Minimum number of transfers in a hard-mask stack

A first mask that must stay low in order to stand can still lead to a deep pattern if each etched layer becomes a thicker mask for the next. Let the first mask have lines of width w and a height of at most A w, and let D be the depth required in the final layer. If every etch step has selectivity S and fractional overetch o, the number N of etch transfers must satisfy

N ≥ ln(D/(A w)) / ln(S/(1 + o)), for S > 1 + o and D > A w.

The derivation compares the mask height that each step consumes with the mask height that it creates. It also shows that the bound holds whether the residues of earlier masks are kept or stripped, and that the smallest integer allowed by the bound can be reached, provided that the later masks can stand at the heights required.

Premises and conventions

1. The layers are numbered from the top. Layer 0 is the patterned first mask, layers 1 to N − 1 are intermediate hard masks, and layer N is the final layer. Layer i has thickness t(i), and t(N) = D.

2. Step i etches through layer i in the openings between the lines. N counts all etch steps, including the one into the final layer, so a stack with N transfers has N − 1 intermediate hard masks.

3. The first mask stands only if its height-to-width ratio does not exceed A. Hence t(0) ≤ A w. The number A is an input to this derivation and contains the mechanical limit of the first mask.

4. In step i the open layer etches at a constant rate r(i). Any mask material exposed on top of the lines erodes at the rate r(i)/S. The selectivity S is therefore the target rate divided by the mask rate, and it has the same value in every step.

5. Step i lasts (1 + o) times the nominal time t(i)/r(i). The layer below acts as an etch stop during the overetch. The final layer also rests on an etch stop, so its etched depth is D.

6. Erosion acts on the tops of the lines, and the width w is preserved.

7. No mask material is added to the lines between steps. Residues of earlier masks may be kept or stripped.

8. A step is successful if the mask lasts until its end. The limiting case, in which the mask height reaches zero at that moment, counts as successful.

Step 1. Mask height consumed in one transfer

The duration of step i is

τ(i) = (1 + o) t(i)/r(i).

The mask erodes at the rate r(i)/S during this whole time. The height lost is the product of rate and time:

loss(i) = [r(i)/S] × (1 + o) t(i)/r(i) = (1 + o) t(i)/S.

The etch rate cancels. It is useful to define the gain per transfer,

g = S/(1 + o),

so that loss(i) = t(i)/g. One unit of mask height thus pays for g units of etched thickness. The overetch enters because the mask erodes during the extra time while the open layer is already cleared.

Step 2. The condition for a successful transfer

Let m(i) be the total height of mask material on the lines after step i, measured from the top surface of layer i + 1. It consists of layer i and any residues of earlier masks above it. At the start m(0) = t(0).

Step i begins with the mask height m(i − 1). The mask lasts to the end if the loss does not exceed this height:

t(i)/g ≤ m(i − 1), or t(i) ≤ g m(i − 1).

This is the thickness limit for each layer.

Step 3. Growth of the mask height

After step i, the lines carry what is left of the old mask, together with the newly patterned layer i. If nothing is stripped, the new height is m(i − 1) − t(i)/g + t(i). Stripping a residue can only reduce it. In both cases

m(i) ≤ m(i − 1) + (1 − 1/g) t(i).

Take g > 1 first. The factor 1 − 1/g is then positive, and the right-hand side grows with t(i). Inserting the largest permitted thickness, t(i) = g m(i − 1), gives

m(i) ≤ m(i − 1) + (1 − 1/g) g m(i − 1)
m(i) ≤ m(i − 1) + (g − 1) m(i − 1)
m(i) ≤ g m(i − 1).

One transfer therefore multiplies the available mask height by at most g. This limit already includes the residues. A thicker new layer consumes more of the old mask, but each unit of new thickness adds one unit of height and removes only 1/g units.

Step 4. Greatest depth after N transfers

Applying the last inequality to steps 1 to N − 1 gives

m(N − 1) ≤ g^(N−1) m(0).

The final step obeys the thickness limit of Step 2:

D = t(N) ≤ g m(N − 1) ≤ g^N m(0).

Since m(0) = t(0) ≤ A w,

D ≤ A w g^N = A w [S/(1 + o)]^N.

This is the depth limit from which the number of transfers follows.

Step 5. Solving for the number of transfers

Divide by A w, which is positive:

g^N ≥ D/(A w).

The logarithm is an increasing function, so

N ln g ≥ ln(D/(A w)).

For g > 1 the factor ln g is positive, and division by it preserves the inequality:

N ≥ ln(D/(A w))/ln g = ln(D/(A w))/ln(S/(1 + o)).

For D > A w the right-hand side is positive. Since N is an integer, the smallest candidate is the right-hand side rounded up to the next integer, or the right-hand side itself if it is an integer.

Step 6. Why the selectivity must exceed 1 + o

Now let g ≤ 1, which means S ≤ 1 + o. The factor 1 − 1/g is then zero or negative, and Step 3 gives m(i) ≤ m(i − 1). The mask height cannot grow, so m(N − 1) ≤ m(0). The final depth obeys

D ≤ g m(N − 1) ≤ g m(0) ≤ A w.

A depth D > A w is thus out of reach for any number of transfers. The condition S > 1 + o is necessary for the task.

Step 7. The smallest integer can be reached

A lower bound is a minimum only if some stack attains it. Let N be an integer that satisfies the bound, and assume that the intermediate layers can stand at the heights chosen below. Make the first mask as high as allowed, t(0) = A w, and let the thicknesses grow by a constant ratio q:

q = [D/(A w)]^(1/N), t(i) = A w q^i.

For i = N this gives t(N) = D, as required. Strip the residue after each step, so that layer i − 1 alone serves as the mask for layer i. The loss in step i is

t(i)/g = (q/g) t(i − 1).

The mask lasts if q ≤ g. Raising both sides to the power N turns this into D/(A w) ≤ g^N, which is the bound itself. Every integer N that satisfies the bound is therefore sufficient under the stated premises, and the smallest such integer is the minimum.

The constant ratio has a second property. Define the consumed fraction of the mask in step i as

u(i) = t(i)/[g t(i − 1)].

In the product of all N fractions the intermediate thicknesses cancel:

u(1) u(2) … u(N) = D/(A w g^N).

The product does not depend on how the intermediate thicknesses are chosen. The largest of N positive numbers is at least as large as their geometric mean, which here is q/g. With the constant ratio, every u(i) equals q/g. This choice therefore makes the largest consumed fraction as small as possible when residues are stripped.

Step 8. Heights that the later masks must withstand

The bound contains the mechanical limit of the first mask alone. The later layers must meet their own limits. In the constant-ratio stack, layer i without residue has the height-to-width ratio

t(i)/w = A q^i.

Before stripping, the residue of layer i − 1 still stands on it. Its height is t(i − 1) − t(i)/g, and t(i − 1) = t(i)/q. The line then has the larger ratio

A q^i (1 + 1/q − 1/g).

If a later layer cannot stand at its planned height, its thickness must be reduced. Such an extra restriction removes possible stacks and adds none. The lower bound on N therefore remains valid, although the required number may then be larger.

Step 9. Thickness window for one intermediate hard mask

For N = 2 there is one intermediate layer, of thickness t(1). Use the full first-mask height A w. The first transfer requires t(1) ≤ g A w. If the first-mask residue is stripped, the second transfer requires t(1) ≥ D/g. The window is

D/g ≤ t(1) ≤ g A w.

It is open or reduces to a single value when D ≤ A w g², in agreement with the general bound.

If the residue is kept, the mask height before the second transfer is A w + (1 − 1/g) t(1). This must be at least D/g. Solving for t(1) gives

t(1) ≥ (D − g A w)/(g − 1).

For D ≤ A w g² this lower limit does not exceed D/g. To see this, multiply the comparison (D − g A w)/(g − 1) ≤ D/g by the positive number g(g − 1). It becomes g D − g² A w ≤ g D − D, or D ≤ g² A w. A kept residue can thus permit a thinner hard mask, while the upper limit t(1) ≤ g A w and the depth limit D ≤ A w g² stay the same.

Step 10. What the formula says about process changes

The greatest depth is D_max = A w [S/(1 + o)]^N. Its logarithm is

ln D_max = ln A + ln w + N ln S − N ln(1 + o).

At fixed N, a small relative change in S produces N times that relative change in D_max. A small relative increase in 1 + o produces N times that relative decrease. A relative change in w produces the same relative change in D_max, because w enters D_max only through the first-mask height limit A w.

The formula also gives the selectivity required for a chosen number of transfers:

S ≥ (1 + o)[D/(A w)]^(1/N).

For fixed D and A, and with later masks that can stand at the heights required, N transfers suffice down to the line width

w_N = D/(A g^N).

If the steps have different selectivities or overetches, let g_i = S_i/(1 + o_i) be the gain of step i. With residues stripped, t(i) ≤ g_i t(i − 1), and repeated use gives

D ≤ A w g_1 g_2 … g_N.

For a polymer mask transferred through chromium into silicon, the condition is g_1 g_2 ≥ D/(A w), where g_1 belongs to the chromium etch and g_2 to the silicon etch. A low gain in one step can be balanced by a high gain in the other. The formula with a single S applies when both gains are equal, or when g is replaced by their geometric mean.

Numerical illustration: block copolymer, chromium, silicon

Consider block copolymer lines that remain after one block has been removed. They are the first mask, a chromium film is layer 1, and a silicon film on an etch stop is layer 2. The line width is w = 12 nm, the silicon thickness is D = 120 nm, and the prescribed overetch is o = 0.25. The height-to-width limit of the polymer is assumed to be A = 1.5, and the selectivity is assumed to be S = 4 in both etches. The results below belong to this model and are not measured properties of the three materials.

The greatest first-mask height is

A w = 18 nm.

The gain per transfer is

g = S/(1 + o) = 3.20.

The required depth ratio is D/(A w) = 6.67. The bound becomes

N ≥ ln(6.67)/ln(3.20) = 1.63.

If the chromium line can stand at the height required, the minimum is therefore N = 2: one transfer into chromium and one into silicon. As a check, one direct transfer reaches at most 57.6 nm, which is less than D, whereas two transfers reach up to 184 nm. A direct transfer with the same overetch would need a selectivity of at least 8.33; two transfers need at least 3.23 in each step.

The plot below shows the greatest depth D_max against the selectivity S for one, two and three transfers, with w = 12 nm, A = 1.5 and o = 0.25 held fixed and later masks that can stand at the heights required. The three curves start together at S = 1 + o, where the depth is only the first-mask height A w. Above this point each added transfer makes the depth rise faster, so that the curve reaches the required D = 120 nm at a lower selectivity.

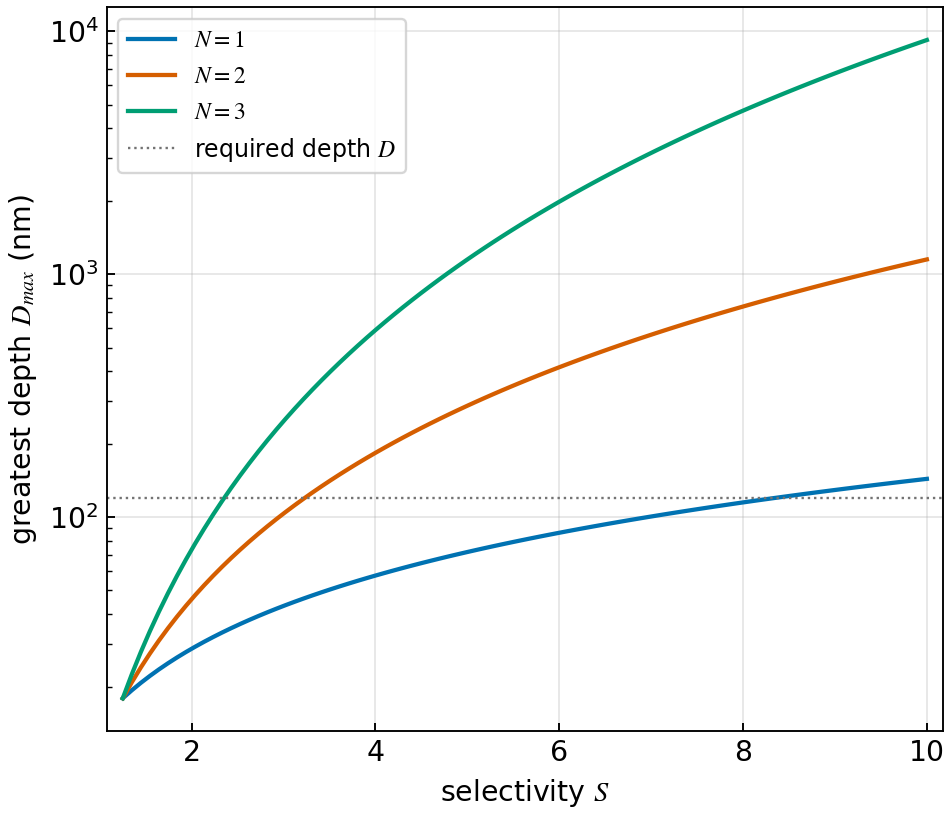

With the polymer residue stripped before the silicon etch, the chromium thickness must lie between 37.5 nm and 57.6 nm. If the residue is kept and has the same selectivity in the silicon etch, the lower limit falls to 28.4 nm.

The constant-ratio design has q = 2.58 and a chromium thickness of 46.5 nm. Each transfer consumes a fraction 0.807 of its mask. After the chromium etch, 3.48 nm of polymer remains; after this is stripped and the silicon is etched, 8.98 nm of chromium remains. The chromium line with its polymer residue has a height-to-width ratio of 4.16, which it must withstand before stripping.

For the same D, A, S and o, and with a chromium line that can stand at the height required, two transfers suffice down to a line width of 7.81 nm. Below this width the model requires at least three.